# How the gain from spin projection responds to changes in a polyene

**The question.** An unrestricted Hartree–Fock (UHF) determinant for a polyene π chain is projected on total spin zero, which changes its energy from $E_{\rm UHF}$ to $E_P$. Predict the sign and size of the change in the gain $G=E_{\rm UHF}-E_P$ when (a) the chain is lengthened, (b) the hopping or the intersite repulsion is lowered, (c) the orbitals are reoptimised after projection, and (d) the hopping is raised until the spin symmetry is no longer broken.

## The chain and the determinant

**Student:** Which Hamiltonian and which determinants are we using?

**Lecturer:** Take $2n$ electrons on $2n$ sites, with one orthonormal π orbital $\chi_j$ per site, and the Pariser–Parr–Pople (PPP) Hamiltonian

$$H=-\sum_{j,\sigma}t_j\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+U\sum_j\nu_{j\uparrow}\nu_{j\downarrow}+\sum_{j<k}\gamma_{jk}(\nu_j-1)(\nu_k-1),$$

where $\nu_j=\nu_{j\uparrow}+\nu_{j\downarrow}$ counts the electrons on site $j$. Each of the $n$ double bonds has hopping $t>0$ and intersite repulsion $\gamma<U$, and we write $V=U-\gamma$. The single bonds have hopping $t'$. We assume the model values $t$ = 2 eV, $U$ = 11 eV and $\gamma$ = 6 eV, so all numbers below belong to this model.

Our determinants put one pair on each double bond. Calling its sites 1 and 2, the up-spin orbital is $\cos\theta\,\chi_1+\sin\theta\,\chi_2$ and the down-spin orbital is $\sin\theta\,\chi_1+\cos\theta\,\chi_2$, with $0\le\theta\le\pi/4$. Their overlap is $S=\sin2\theta$, and $q=1-S^2$ measures how far the pair is broken. "UHF" will mean the lowest determinant of this family.

With $|jk\rangle=c^\dagger_{j\uparrow}c^\dagger_{k\downarrow}|0\rangle$, the pair state is

$$|\phi\rangle=\frac{|C\rangle+S|I\rangle+\sqrt q\,|T\rangle}{\sqrt2}.$$

Here $|C\rangle=(|12\rangle+|21\rangle)/\sqrt2$ is the covalent singlet, $|I\rangle=(|11\rangle+|22\rangle)/\sqrt2$ the ionic singlet, and $|T\rangle=(|12\rangle-|21\rangle)/\sqrt2$ a triplet. The part $h$ of $H$ that lies within the bond acts as

$$h|C\rangle=-2t|I\rangle,\qquad h|I\rangle=-2t|C\rangle+V|I\rangle,\qquad h|T\rangle=0,$$

so the pair energy is

$$\varepsilon(S)=-2tS+\tfrac12VS^2 .$$

**Student:** What became of the single bonds and the long-range repulsion?

**Lecturer:** Their matrix elements vanish between products of these pair states, whatever the orientation of the triplets. Hopping across a single bond changes the electron count of two double bonds. The operator $\nu_j-1$ annihilates $|C\rangle$ and the triplets, and it turns $|I\rangle$ into the antisymmetric ionic state, which is orthogonal to all of them. The determinant therefore has energy $n\varepsilon(S)$. For $2t<V$ the minimum lies at

$$S_0=\frac{2t}{V},\qquad \varepsilon_0=-\frac{2t^2}{V},$$

which gives $S_0$ = 0.800 and $\varepsilon_0$ = −1.60 eV.

As a yardstick, put each bond in the lowest singlet of $h$, with energy $\varepsilon_s=\tfrac12\left(V-\sqrt{V^2+16t^2}\right)$. This product of geminals is a total singlet and lies $n\Delta$ below UHF, with $\Delta=\varepsilon_0-\varepsilon_s$ = 0.617 eV. Its gain is extensive, meaning proportional to $n$.

## The rotation kernel

**Student:** How does the projector enter?

**Lecturer:** Let $\hat{\mathbf J}$ be the total spin in units of $\hbar$, and let $R(\beta)=\exp(-i\beta\hat J_y)$. Between states with $J_z=0$ the singlet projector acts as $\tfrac12\int_0^\pi\sin\beta\,R(\beta)\,d\beta$. With $x=\sin^2(\beta/2)$ this becomes $\int_0^1R\,dx$. Since the projector commutes with $H$, a determinant $\Phi$ has the projected energy

$$E_P=\frac{\int_0^1N(x)\,\mathcal E(x)\,dx}{\int_0^1N(x)\,dx},\qquad N=\langle\Phi|R|\Phi\rangle,\qquad \mathcal E=\frac{\langle\Phi|HR|\Phi\rangle}{N}.$$

Thus $E_P$ is the average of $\mathcal E$ with weight $N$, and $\mathcal E(0)$ is the unprojected energy.

For any determinant with $n$ electrons of each spin, a singular-value decomposition of the overlaps between up and down orbitals gives corresponding orbitals, which overlap in pairs with values $S_i$. The overlap matrix between $\Phi$ and $R\Phi$ then splits into $2\times2$ blocks with determinants $\cos^2(\beta/2)+S_i^2\sin^2(\beta/2)$. Hence

$$N=\prod_{i=1}^n\left[1-(1-S_i^2)\sin^2\frac\beta2\right].$$

Define $Q=\sum_i(1-S_i^2)$. Comparing the $\beta^2$ term of $N$ with $1-\tfrac12\beta^2\langle\hat J_y^2\rangle$, and using $\langle\hat J^2\rangle=2\langle\hat J_y^2\rangle$ at $J_z=0$, shows that $Q$ is the spin contamination $\langle\hat J^2\rangle$. Near $x=0$ we have $\ln N=-Qx+O(Qx^2)$. For large $Q$ the kernel is therefore the Gaussian $\exp(-Q\beta^2/4)$, whose width falls as $n^{-1/2}$ when $Q\propto n$.

In our chain $Q=nq$ and $N=(1-qx)^n$. The kernel falls to one half at $\beta$ = 0.701 rad for $n$ = 16 and at 0.348 rad for $n$ = 64: four times the length gives about half the width.

## (a) Lengthening the chain

**Student:** The bonds contribute independently to the energy, and each contains a triplet. Why shouldn't twice the bonds give twice the gain?

**Lecturer:** Work out $\mathcal E$ first. The operator $h$ annihilates the triplet, and $R$ leaves singlets unchanged, so $\langle\phi|hR|\phi\rangle=\varepsilon$ at every angle. Each of the other bonds supplies a factor $1-qx$. Therefore

$$\mathcal E(x)=\frac{n\varepsilon}{1-qx}=n\varepsilon+\varepsilon Qx+\dots$$

For $\varepsilon<0$ this predicts $G\approx|\varepsilon|\,Q\,\bar x$, where $\bar x$ is the mean of $x$ with weight $N$. While $Q\ll1$ the weight is nearly flat, $\bar x\approx\tfrac12$, and $G\approx|\varepsilon|Q/2$ doubles as you suggest. Once $Q\gg1$ the weight is close to $\exp(-Qx)$ and $\bar x\approx1/Q$. The slope of $\mathcal E$ grows as $n$ while the sampled interval shrinks as $1/n$, so the gain should rise and level off at $|\varepsilon|$.

**Student:** That estimate keeps one term of a series. Does the full integral agree?

**Lecturer:** The singlet weight is

$$W_n=\int_0^1(1-qx)^n\,dx=\frac{1-S^{2n+2}}{(n+1)(1-S^2)},$$

and $E_P=n\varepsilon W_{n-1}/W_n$. The identity $nW_{n-1}=(n+1)W_n-S^{2n}$ turns this into

$$E_P=n\varepsilon-G_n,\qquad G_n=-\varepsilon\left(1-\frac{S^{2n}}{W_n}\right).\tag{1}$$

For $0<S<1$, the ratio $W_n/S^{2n}$ is the integral of $[(1-qx)/(1-q)]^n$. The base exceeds one for $x<1$, so this ratio increases without bound. At the UHF orbitals the gain therefore rises monotonically to

$$G_\infty=|\varepsilon_0|=\frac{2t^2}{V}.$$

| $n$ | $Q$ | $G_n$ (eV) | gain per electron (meV) | $G_n/n\Delta$ (%) |
|---|---|---|---|---|
| 1 | 0.360 | 0.351 | 176 | 56.9 |
| 2 | 0.720 | 0.641 | 160 | 51.9 |
| 4 | 1.44 | 1.06 | 132 | 42.9 |
| 8 | 2.88 | 1.45 | 90.7 | 29.4 |
| 16 | 5.76 | 1.59 | 49.8 | 16.1 |
| 64 | 23.0 | 1.60 | 12.5 | 4.05 |

Going from one bond to two multiplies the gain by 1.82, while going from 8 to 16 multiplies it by 1.10. The energy per electron, $E_P/2n$, returns to the UHF value $\varepsilon_0/2$. By the variational principle the ground state of $H$ lies at or below the geminal product, so the error of $E_P$ is at least $n\Delta-|\varepsilon_0|$. That is the loss of extensivity.

**Student:** But the projected state is a pure singlet. How can the triplets still cost energy?

**Lecturer:** Triplets on different bonds can couple to total spin zero, and those combinations survive. To count them, replace $h$ by the projector on the singlet states of one bond, which replaces $\varepsilon$ by $(1+S^2)/2$ in the derivation of (1). The mean number of singlet bonds rises by

$$\frac{1+S^2}{2}\left(1-\frac{S^{2n}}{W_n}\right)<1 .$$

Projection removes less than one triplet on average, however long the chain is. For $n$ = 64 the mean number of triplet bonds falls from $nq/2$ = 11.5 to 10.7.

## (b) Lowering the hopping or the intersite repulsion

**Student:** Lowering $t$ lowers $S_0$ and increases the spin contamination. With more to remove, shouldn't the gain grow?

**Lecturer:** Two factors in $G\approx|\varepsilon_0|Q\bar x$ compete: $Q$ rises, but $|\varepsilon_0|$ falls. In a long chain $Q$ cancels against $\bar x$, so the gain must fall. In a short chain it does not cancel, and the sign can be the one you expect.

For one bond, (1) gives $G_1=|\varepsilon_0|(1-S_0^2)/(1+S_0^2)$. With $\lambda=4S_0^2/(1-S_0^4)$, the logarithmic derivatives are

$$\frac{\partial\ln G_1}{\partial\ln t}=2-\lambda,\qquad \frac{\partial\ln G_1}{\partial\ln V}=\lambda-1,\qquad \frac{\partial\ln G_\infty}{\partial\ln t}=2,\qquad \frac{\partial\ln G_\infty}{\partial\ln V}=-1 .$$

Here $\lambda$ = 4.34, which exceeds 2. The single bond and the long chain therefore respond with opposite signs to both parameters.

Lower $t$ to an assumed 1.8 eV. To first order $G_1$ should rise by 23% and $G_\infty$ should fall by 20%. Alternatively, lower $\gamma$ to an assumed 5.5 eV, which raises $V$. Then $G_1$ should rise by 33% and $G_\infty$ should fall by 10%. Equation (1) gives the following, with energies in eV.

| case | $S_0$ | $G_1$ | $G_4$ | $G_5$ | $G_\infty$ | $\Delta$ |
|---|---|---|---|---|---|---|
| reference | 0.800 | 0.351 | 1.059 | 1.202 | 1.600 | 0.617 |
| lower $t$ | 0.720 | 0.411 | 1.062 | 1.153 | 1.296 | 0.587 |
| lower $\gamma$ | 0.727 | 0.448 | 1.175 | 1.281 | 1.455 | 0.650 |

With the lower hopping, $G_1$ rises by 17% and $G_\infty$ falls by 19%. The response changes sign between four and five double bonds. With the lower repulsion, $G_1$ rises by 28% and $G_\infty$ falls by 9.1%. In that case $\Delta$ rises, so the long chain gains less from projection although each bond has more to gain from pair correlation.

The gain $G_n$ from (1) is plotted against $n$, treated as continuous, for the reference chain ($t$ = 2 eV, $\gamma$ = 6 eV) and with either $t$ lowered to 1.8 eV or $\gamma$ lowered to 5.5 eV, always at $U$ = 11 eV. Each curve levels off at its own value of $2t^2/V$ instead of growing in proportion to $n$. Both modified chains start above the reference and end below it, so the sign of the response depends on the length.

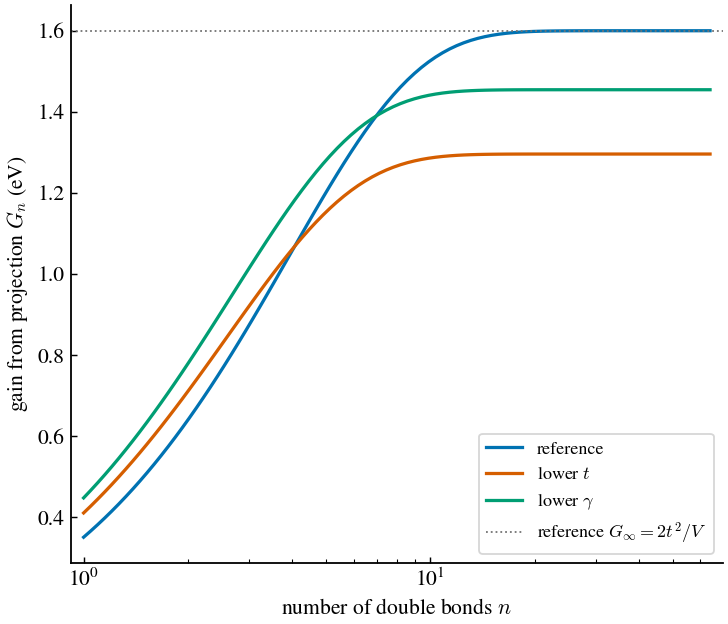

## (c) Reoptimising after projection

**Student:** You froze the overlap at its UHF value. Couldn't minimising $E_P$ over $S$ restore a gain proportional to $n$?

**Lecturer:** Reoptimisation cannot reduce the gain, since $S_0$ remains a candidate. But a fixed shift of $S$ costs an energy proportional to $n$, while projection returns a bounded amount. We should expect the shift and the extra gain to die away with length.

For the proof, (1) gives $E_P\ge(n+1)\varepsilon(S)\ge(n+1)\varepsilon_0$ wherever $\varepsilon(S)<0$. Elsewhere $E_P\ge0$. The optimised gain $G_n^{\rm opt}=n\varepsilon_0-\min_SE_P$ thus obeys

$$G_n(S_0)\le G_n^{\rm opt}\le|\varepsilon_0| .$$

The extra gain is at most $|\varepsilon_0|S_0^{2n}/W_n$, which tends to zero. Numerical minimisation at the reference parameters gives:

| $n$ | optimal $S$ | $G_n^{\rm opt}$ (eV) | extra gain (meV) |
|---|---|---|---|
| 1 | 0.554 | 0.617 | 266 |
| 4 | 0.706 | 1.24 | 179 |
| 16 | 0.797 | 1.59 | 0.41 |

For one bond the projected state is proportional to $|C\rangle+S|I\rangle$, so optimising it recovers all of $\Delta$. For 16 bonds the same procedure recovers 16% of $n\Delta$.

## (d) Raising the hopping past the threshold

**Student:** Then raise $t$ to an assumed 3 eV, so that $2t>V$. The minimum of $\varepsilon$ is now at $S=1$, the restricted determinant, with $\varepsilon_R=-2t+V/2$. That state is already a singlet and gains nothing. How does this fit with $G_\infty$ growing all the way to the threshold?

**Lecturer:** $G_\infty$ is the limit of large $n$ at fixed $S_0<1$. At fixed $n$, the contamination $Q$ vanishes as $t$ approaches $V/2$ from below, and $G_n\approx|\varepsilon_0|Q/2$ goes to zero continuously.

Beyond the threshold, reoptimisation should bring a gain back, because the cost of breaking the pairs and the return from projection both start linearly in $q$ and, as shown below, the return has the larger slope for $V>0$. Put $q=z/n$, so that $Q=z$. The cost is

$$n[\varepsilon(S)-\varepsilon_R]=n(1-S)\left[2t-\tfrac12V(1+S)\right]\ge\tfrac12(2t-V)z .$$

The return is at most $|\varepsilon_R|$, so the optimal $z$ stays bounded as $n$ grows. At fixed $z$ the cost tends to $\tfrac12(2t-V)z$, while $S^{2n}\to e^{-z}$ and $W_n\to(1-e^{-z})/z$. The net gain over the restricted determinant tends to

$$g(z)=|\varepsilon_R|\left(1-\frac{z}{e^z-1}\right)-\tfrac12(2t-V)z .$$

Its initial slope is $\tfrac12|\varepsilon_R|-\tfrac12(2t-V)=V/4$, which is positive, so breaking the pairs pays. The maximum is 1.47 eV, at $z$ = 2.63. Minimising (1) directly for $n$ = 64 gives a gain of 1.41 eV.

In this regime the kernel tends to $e^{-zx}$ and keeps a finite width. The breaking of each pair shrinks as $1/n$ instead, and the gain per electron again vanishes.

## What depends on the confined pairs

**Student:** Changing $t'$ has no effect in your family of determinants. What remains of the argument if the orbitals spread over the single bonds?

**Lecturer:** The product formula for $N$ remains, since its derivation did not use confinement. Each factor $[1-(1-S_i^2)x]\exp[(1-S_i^2)x]$ is non-increasing on $0\le x\le1$. Hence $N$ is $\exp(-Qx)$ times a non-increasing function, cut off at $x=1$. Such a factor cannot raise the mean of $x$, so $\bar x\le1/Q$.

Now take two premises, with positive constants $\kappa$ and $K$ independent of $n$. The contamination is extensive, $Q\ge\kappa n$, and the energy kernel satisfies $|\mathcal E(x)-\mathcal E(0)|\le Knx$. Then

$$|G|\le Kn\bar x\le\frac K\kappa .$$

Our chain with $0<S<1$ meets both premises, with $\kappa=q$ and $K=|\varepsilon|q/S^2$. A change of parameters can alter the total gain and the constants $K$ and $\kappa$. But for any sequence of UHF determinants that meets the premises, the gain per electron is at most $K/(2\kappa n)$ and the projected energy per electron returns to that of UHF.